\section*{Zemach correction to the hyperfine splitting of $s$ states}

\subsection*{Statement}

The finite extent of the nuclear charge and magnetisation reduces the hyperfine splitting of a one-electron $s$ level by a fraction proportional to a single length, the Zemach radius. SI units are used, $e>0$ is the elementary charge, $a_0$ the Bohr radius and $\mu_B$ the Bohr magneton. Angular momenta are measured in units of $\hbar$. The premises are the following.

\begin{enumerate}
\item One nonrelativistic electron, with spin $\mathbf S$ and magnetic moment $-2\mu_B\mathbf S$, occupies an $ns$ orbital about a fixed nucleus of charge $Ze$, spin $I>0$ and magnetic moment $\boldsymbol\mu=\mu_I\mathbf I/I$.
\item The nucleus is rigid, with charge density $Ze\,\rho_E(r)$ and magnetisation $\boldsymbol\mu\,\rho_M(r)$. The functions $\rho_E$ and $\rho_M$ are spherically symmetric, non-negative and normalised to unity, and they have finite root-mean-square (rms) radii $r_E$ and $r_M$.
\item The hyperfine energy is the expectation value, in the $ns$ orbital, of the terms linear in $\boldsymbol\mu$. The electron density is taken to first order in the difference between the potentials of the extended charge and of a point charge.
\item The nucleus is small compared with the orbital: $\varepsilon=Z\max(r_E,r_M)/a_0\ll1$, with $n$ fixed.
\end{enumerate}

Let $E_{\mathrm{hfs}}$ be the energy of the level of total angular momentum $F=I+\tfrac12$ minus that of the level $F=I-\tfrac12$. For a point nucleus it equals the Fermi splitting
\begin{equation}
E_F=\frac23\,\mu_0\mu_B\mu_I\,\frac{2I+1}{I}\,\frac{Z^3}{\pi n^3a_0^3}.
\label{eq:fermi}
\end{equation}
For the extended nucleus the shift $\Delta E=E_{\mathrm{hfs}}-E_F$ is given by
\begin{equation}
\frac{\Delta E}{E_F}=-\frac{2Zr_Z}{a_0}+O\!\left(\varepsilon^2\ln\frac1\varepsilon\right),
\label{eq:zemach}
\end{equation}
where the Zemach radius is the mean distance between a point of the charge distribution and a point of the magnetisation distribution,
\begin{equation}
r_Z=\int d^3r\int d^3r'\,\rho_M(r)\,\rho_E(r')\,|\mathbf r-\mathbf r'|.
\label{eq:rz}
\end{equation}
If both distributions are uniform spheres of the same radius $R$, then
\begin{equation}
r_Z=\frac{36}{35}\,R,
\label{eq:sphere}
\end{equation}
and if both are Gaussians, then
\begin{equation}
r_Z=\sqrt{\frac{8\,(r_E^2+r_M^2)}{3\pi}}.
\label{eq:gauss}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. The splitting as an average of the electron density.}
The vector potential of the magnetisation is
\begin{equation}
\mathbf A=\frac{\mu_0}{4\pi}\,\nabla\Phi\times\boldsymbol\mu,\qquad
\Phi(r)=\int\frac{\rho_M(r')\,d^3r'}{|\mathbf r-\mathbf r'|},\qquad
\nabla^2\Phi=-4\pi\rho_M .
\end{equation}
It has zero divergence, so the terms of the Pauli Hamiltonian linear in $\boldsymbol\mu$ are $(e/m_e)\,\mathbf A\cdot\mathbf p+2\mu_B\,\mathbf S\cdot\mathbf B$, with
\begin{equation}
\mathbf B=\nabla\times\mathbf A=\frac{\mu_0}{4\pi}\left[\nabla(\boldsymbol\mu\cdot\nabla\Phi)-\boldsymbol\mu\,\nabla^2\Phi\right].
\end{equation}
Let $\psi(r)$ be the real $ns$ orbital in the field of the extended charge. Its gradient is radial and $\mathbf A$ is perpendicular to $\mathbf r$, so $\mathbf A\cdot\mathbf p\,\psi=0$. In the spin term, the spherical density $\psi^2$ selects the angular average of $\mathbf B$. For a radial function the angular average of $\partial_i\partial_j\Phi$ is $\tfrac13\delta_{ij}\nabla^2\Phi$, and therefore
\begin{equation}
\overline{\mathbf B}(r)=\frac{\mu_0}{4\pi}\left(\frac13-1\right)\boldsymbol\mu\,\nabla^2\Phi=\frac23\,\mu_0\,\boldsymbol\mu\,\rho_M(r).
\end{equation}
The orbital expectation value is thus the spin operator
\begin{equation}
H_{\mathrm{hfs}}=\frac43\,\mu_0\mu_B\frac{\mu_I}{I}\,\langle\psi^2\rangle_M\;\mathbf I\cdot\mathbf S,\qquad
\langle\psi^2\rangle_M=\int\rho_M\,\psi^2\,d^3r .
\end{equation}
The eigenvalues $\tfrac12[F(F+1)-I(I+1)-\tfrac34]$ of $\mathbf I\cdot\mathbf S$ are $I/2$ and $-(I+1)/2$. Their difference is $I+\tfrac12$, which gives
\begin{equation}
E_{\mathrm{hfs}}=\frac23\,\mu_0\mu_B\mu_I\,\frac{2I+1}{I}\,\langle\psi^2\rangle_M .
\label{eq:split}
\end{equation}
For a point nucleus $\rho_M$ is a delta function and $\psi$ is the Coulomb orbital $\psi_0$, with $\psi_0(0)^2=Z^3/(\pi n^3a_0^3)$. Equation~\eqref{eq:split} then becomes Eq.~\eqref{eq:fermi}, and in general
\begin{equation}
\frac{E_{\mathrm{hfs}}}{E_F}=\frac{\langle\psi^2\rangle_M}{\psi_0(0)^2}.
\label{eq:ratio}
\end{equation}

\paragraph{Step 2. Scaled variables.}
In Steps 2 to 6 positions are written as $\mathbf x=Z\mathbf r/a_0$ and energies are measured in units of $Z^2$ hartree. Orbitals and nuclear densities are normalised in $\mathbf x$, so the mean square radii of both densities are at most $\varepsilon^2$. A prime on a function denotes $d/dx$. The point-charge problem is
\begin{equation}
H_0\psi_0=W_0\psi_0,\qquad H_0=-\frac12\nabla^2-\frac1x,\qquad W_0=-\frac1{2n^2}.
\end{equation}
Its $ns$ solution is a polynomial of degree $n-1$ times $e^{-x/n}$. Since $\nabla^2\psi_0=\psi_0''+2\psi_0'/x$, the terms in $1/x$ cancel at the origin on condition that
\begin{equation}
\psi_0'(0)=-\psi_0(0),
\label{eq:cusp}
\end{equation}
which is the cusp condition and holds for every $n$. The extended charge adds the perturbation
\begin{equation}
\delta V(x)=\frac1x-\int\frac{\rho_E(y)\,d^3y}{|\mathbf x-\mathbf y|}.
\end{equation}

\paragraph{Step 3. The mean distance from the charge.}
Define
\begin{equation}
f(x)=\int\rho_E(y)\,|\mathbf x-\mathbf y|\,d^3y,\qquad g(x)=f(x)-x .
\end{equation}
The identity $\nabla^2|\mathbf x-\mathbf y|=2/|\mathbf x-\mathbf y|$ expresses the perturbation through $g$:
\begin{equation}
\delta V=-\tfrac12\nabla^2g .
\label{eq:poisson}
\end{equation}
To bound $g$, take first a thin charged shell of radius $b$. With $w$ the cosine of the angle between $\mathbf x$ and $\mathbf y$,
\begin{equation}
f_b(x)=\frac12\int_{-1}^{1}\sqrt{x^2+b^2-2xbw}\;dw=
\begin{cases}
b+\dfrac{x^2}{3b}, & x\le b,\\[2ex]
x+\dfrac{b^2}{3x}, & x\ge b.
\end{cases}
\label{eq:shell}
\end{equation}
Outside the shell, $g_b=f_b-x$ equals $b^2/(3x)$, and $-g_b'=b^2/(3x^2)\le\tfrac13$. Inside, $g_b=b-x+x^2/(3b)$ is positive, $-g_b'=1-2x/(3b)$ lies between $\tfrac13$ and $1$, and
\begin{equation}
\frac{b^2}{3x}-g_b=\frac{(b-x)^3}{3bx}\ge0,\qquad
\frac{b^2}{3x^2}+g_b'=\frac{(b-x)^2(b+2x)}{3bx^2}\ge0 .
\end{equation}
By premise 2 the charge is a superposition of shells with non-negative weights, and the mean of $b^2$ is at most $\varepsilon^2$. Hence, for all $x>0$,
\begin{equation}
0\le g\le\frac{\varepsilon^2}{3x},\qquad
|g'|\le\min\left(1,\frac{\varepsilon^2}{3x^2}\right).
\label{eq:bounds}
\end{equation}

\paragraph{Step 4. The perturbed orbital.}
The first-order corrections $\psi_1$ and $W_1$ to the orbital and its energy obey
\begin{equation}
(H_0-W_0)\psi_1=(W_1-\delta V)\psi_0,\qquad\langle\psi_0|\psi_1\rangle=0,
\label{eq:first}
\end{equation}
where the second condition preserves the normalisation. Insert Eq.~\eqref{eq:poisson} into $W_1=\langle\psi_0|\delta V|\psi_0\rangle$ and integrate by parts. The boundary term, proportional to $x^2g'\psi_0^2$, vanishes at both ends, so
\begin{equation}
W_1=4\pi\int_0^\infty x^2g'\,\psi_0\psi_0'\,dx,\qquad
|W_1|\le\frac{4\pi\varepsilon^2}{3}\int_0^\infty|\psi_0\psi_0'|\,dx .
\label{eq:w1}
\end{equation}
The energy shift is therefore $O(\varepsilon^2)$. The product rule and Eq.~\eqref{eq:poisson} give
\begin{equation}
(H_0-W_0)(g\psi_0)=-\tfrac12(\nabla^2g)\,\psi_0-g'\psi_0'=\delta V\,\psi_0-g'\psi_0' .
\end{equation}
A term $-g\psi_0$ in $\psi_1$ thus accounts for the source $-\delta V\psi_0$ in Eq.~\eqref{eq:first}, and what is left defines a remainder $\chi$:
\begin{equation}
\psi_1=-g\psi_0+\chi,\qquad(H_0-W_0)\chi=W_1\psi_0-g'\psi_0' .
\label{eq:chi}
\end{equation}

\paragraph{Step 5. The size of the remainder.}
Write $\lambda=\varepsilon^2\ln(1/\varepsilon)$, so that $\varepsilon^2<\lambda$ by premise 4. The letter $C$ stands for constants that may depend on $n$ but are independent of $x$, of $\varepsilon$ and of the shapes of the densities. For $\eta=x\chi$, Eq.~\eqref{eq:chi} reads
\begin{equation}
\eta''+2\left(\frac1x+W_0\right)\eta=Q,\qquad Q=2x\,(g'\psi_0'-W_1\psi_0).
\end{equation}
One solution of the homogeneous equation is $u=x\psi_0$. Let $v$ be a second one, with Wronskian $uv'-u'v=1$. The indicial exponents at the origin are $1$ and $0$, so $v$ has a finite, non-zero limit there. At large $x$, $u$ varies as $x^ne^{-x/n}$ and $v$ as $x^{-n}e^{x/n}$. Variation of constants gives the solutions for which $\chi$ is finite at the origin:
\begin{equation}
\chi=\frac{\eta_p}{x}+c\,\psi_0,\qquad
\eta_p(x)=v(x)\int_0^xuQ\,dy-u(x)\int_0^xvQ\,dy ,
\label{eq:vary}
\end{equation}
with a constant $c$.

For $x\le1$ we have $|v|\le C$, and $|u(y)|\le Cx$ for $y\le x$. Consequently $|\eta_p|\le Cx\int_0^1|Q|\,dy$. By Eqs.~\eqref{eq:bounds} and \eqref{eq:w1}, the part of this integral containing $W_1$ is $O(\varepsilon^2)$, and the part containing $g'$ is at most a constant times
\begin{equation}
\int_0^1y\,\min\left(1,\frac{\varepsilon^2}{3y^2}\right)dy=\frac{\varepsilon^2}{3}\left(\frac12+\ln\frac{\sqrt3}{\varepsilon}\right).
\end{equation}
Thus $|\eta_p|\le C\lambda x$ on this interval.

For $x\ge1$ the same two equations give $|Q|\le C\varepsilon^2x^ne^{-x/n}$. The formula for $W_1$ and the normalisation of $\psi_0$ imply $\int_0^\infty uQ\,dy=0$, so the first integral in Eq.~\eqref{eq:vary} equals $-\int_x^\infty uQ\,dy$. The first term of $\eta_p$ is then bounded by $C\varepsilon^2x^ne^{-x/n}$. In the second term $|vQ|\le C\varepsilon^2$ for $y\ge1$, so the integral is bounded by $C(\lambda+\varepsilon^2x)$. The two intervals together yield
\begin{equation}
\left|\frac{\eta_p}{x}\right|\le C\lambda\,(1+x)^ne^{-x/n}.
\end{equation}

The orthogonality condition in Eq.~\eqref{eq:first} fixes $c=\langle\psi_0|g|\psi_0\rangle-\langle\psi_0|\eta_p/x\rangle$. The second term is $O(\lambda)$ by the last bound. The first is at most $\varepsilon^2/(3n^2)$, by Eq.~\eqref{eq:bounds} and the Coulomb expectation value $\langle1/x\rangle=1/n^2$. Hence $|\chi|\le C\lambda$ for all $x$.

\paragraph{Step 6. The average over the magnetisation.}
To first order in $\delta V$ the electron density is
\begin{equation}
\psi^2=\psi_0^2+2\psi_0\psi_1=\psi_0^2\,(1-2g)+O(\lambda).
\end{equation}
The first and second derivatives of $\psi_0^2$ are bounded for $x\ge0$. Taylor's theorem with Eq.~\eqref{eq:cusp} therefore gives $\psi_0^2=\psi_0(0)^2(1-2x)+O(x^2)$. Likewise $\psi_0^2\,g=\psi_0(0)^2g+O(xg)$, where $xg\le\varepsilon^2/3$. Since $x+g=f$,
\begin{equation}
\frac{\psi(x)^2}{\psi_0(0)^2}=1-2f(x)+O(x^2)+O(\lambda).
\label{eq:density}
\end{equation}
The extended charge thus replaces the distance $x$ in the cusp of the density by the mean distance $f(x)$ from the charge.

Now average Eq.~\eqref{eq:density} over $\rho_M$, as Eq.~\eqref{eq:ratio} requires. The mean of $x^2$ is at most $\varepsilon^2$. The mean of $f$ is the double integral \eqref{eq:rz} in scaled units, that is, $Zr_Z/a_0$. It follows that $E_{\mathrm{hfs}}/E_F=1-2Zr_Z/a_0+O(\lambda)$, which is Eq.~\eqref{eq:zemach}.

\paragraph{Step 7. Uniform spheres.}
Equation~\eqref{eq:shell} is homogeneous in the lengths and so holds in ordinary units as well. A uniform sphere consists of shells with weight $3b^2\,db/R^3$, and the mean distance of an interior point from its charge is
\begin{equation}
\begin{aligned}
f(r)&=\frac{3}{R^3}\left[\int_0^rb^2\left(r+\frac{b^2}{3r}\right)db+\int_r^Rb^2\left(b+\frac{r^2}{3b}\right)db\right]\\
&=\frac{3R}{4}+\frac{r^2}{2R}-\frac{r^4}{20R^3}.
\end{aligned}
\end{equation}
A uniform magnetisation of the same radius has the moments $\langle r^k\rangle_M=3R^k/(k+3)$. With $k=2$ and $k=4$,
\begin{equation}
r_Z=\left(\frac34+\frac3{10}-\frac3{140}\right)R=\frac{36}{35}\,R,
\end{equation}
which is Eq.~\eqref{eq:sphere}.

\paragraph{Step 8. Gaussians.}
The normalised Gaussian of rms radius $r_E$ is
\begin{equation}
\rho_E(r)=\left(\frac{3}{2\pi r_E^2}\right)^{3/2}\exp\left(-\frac{3r^2}{2r_E^2}\right),
\end{equation}
and $\rho_M$ has the same form with $r_M$. In Eq.~\eqref{eq:rz} the Cartesian components of $\mathbf r$ and $\mathbf r'$ are then independent normal variables with variances $r_M^2/3$ and $r_E^2/3$. Each component of $\mathbf s=\mathbf r-\mathbf r'$ is therefore normal, with zero mean and variance $\sigma^2=(r_E^2+r_M^2)/3$, and
\begin{equation}
r_Z=\frac{4\pi}{(2\pi\sigma^2)^{3/2}}\int_0^\infty s^3e^{-s^2/2\sigma^2}\,ds
=\frac{8\pi\sigma^4}{(2\pi\sigma^2)^{3/2}}=\sqrt{\frac8\pi}\;\sigma .
\end{equation}
Substituting $\sigma$ gives Eq.~\eqref{eq:gauss}.

\subsection*{Consequences}

The leading term of Eq.~\eqref{eq:zemach} is independent of $n$, and $E_F$ is proportional to $n^{-3}$. The combination $8E_{\mathrm{hfs}}(2s)-E_{\mathrm{hfs}}(1s)$ therefore contains no term linear in $r_Z$.

The inequality $g\ge0$ implies $r_Z\ge\langle r\rangle_M$, and the symmetry of Eq.~\eqref{eq:rz} in the two densities implies $r_Z\ge\langle r\rangle_E$. The mean of $|\mathbf r-\mathbf r'|^2$ is $r_E^2+r_M^2$, because $\mathbf r\cdot\mathbf r'$ averages to zero. Since a mean cannot exceed the corresponding rms value,
\begin{equation}
\max\bigl(\langle r\rangle_E,\langle r\rangle_M\bigr)\le r_Z\le\sqrt{r_E^2+r_M^2}.
\end{equation}

If one distribution shrinks to a point, $r_Z$ becomes the mean radius of the other. For equal uniform spheres each of these limits is $3R/4$, and their sum $3R/2$ exceeds $36R/35$. The effects of extended charge and extended magnetisation are thus not additive.

\subsection*{Illustration: a model of the deuterium ground state}

Take $Z=1$ and $n=1$. The model nucleus has an assumed spin $I=1$, an assumed moment $\mu_I=0.86\,\mu_N$, where $\mu_N$ is the nuclear magneton, and an assumed common rms radius $r_E=r_M=2.1$~fm. Equation~\eqref{eq:fermi} gives the splitting between $F=\tfrac32$ and $F=\tfrac12$ for a point nucleus as
\begin{equation}
\frac{E_F}{h}=\frac{2\mu_0\mu_B\mu_I}{\pi a_0^3\,h}=328\ \mathrm{MHz}.
\end{equation}
In parts per million (ppm), $\varepsilon$ is $39.7$~ppm, so premise 4 is met. The parameter $\lambda$ that sets the order of the remainder is $0.016$~ppm.

For Gaussian distributions, Eq.~\eqref{eq:gauss} gives $r_Z=2.74$~fm, and the leading term of Eq.~\eqref{eq:zemach} is
\begin{equation}
\frac{\Delta E}{E_F}=-103\ \mathrm{ppm},\qquad\frac{\Delta E}{h}=-33.9\ \mathrm{kHz}.
\end{equation}
Uniform spheres of the same rms radius have $R=\sqrt{5/3}\,r_E=2.71$~fm. Equation~\eqref{eq:sphere} gives $r_Z=2.79$~fm, and
\begin{equation}
\frac{\Delta E}{E_F}=-105\ \mathrm{ppm},\qquad\frac{\Delta E}{h}=-34.6\ \mathrm{kHz}.
\end{equation}
These shifts belong to the rigid model nucleus with its assumed parameters. At equal rms radii the reduction of the splitting is $1.9$ per cent larger for the spheres than for the Gaussians, so the two rms radii do not by themselves determine the Zemach correction.

The cusp of the electron density at a point charge becomes a rounded maximum when the charge is extended, as the figure shows by comparing the leading term of Eq.~\eqref{eq:density} for a point and for the uniform sphere with $Z=1$ and $R=2.71$~fm. At the centre the sphere lowers the density by the fraction $3ZR/(2a_0)$, or $76.8$~ppm, and outside the nucleus the two curves approach each other. The horizontal line is the average of the sphere's curve over a uniform magnetisation of the same radius, which is the Zemach correction $\Delta E/E_F=-105$~ppm.

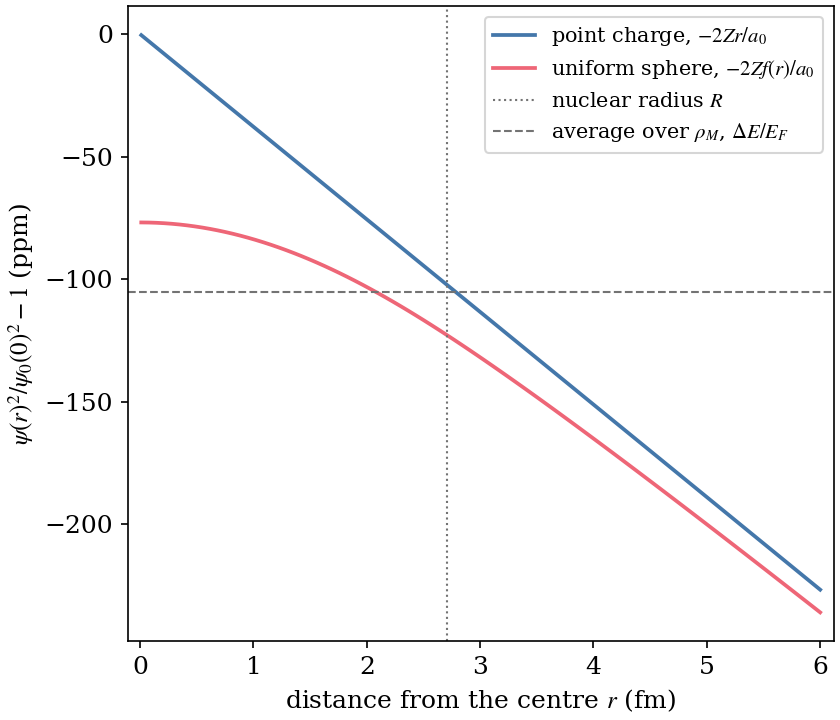

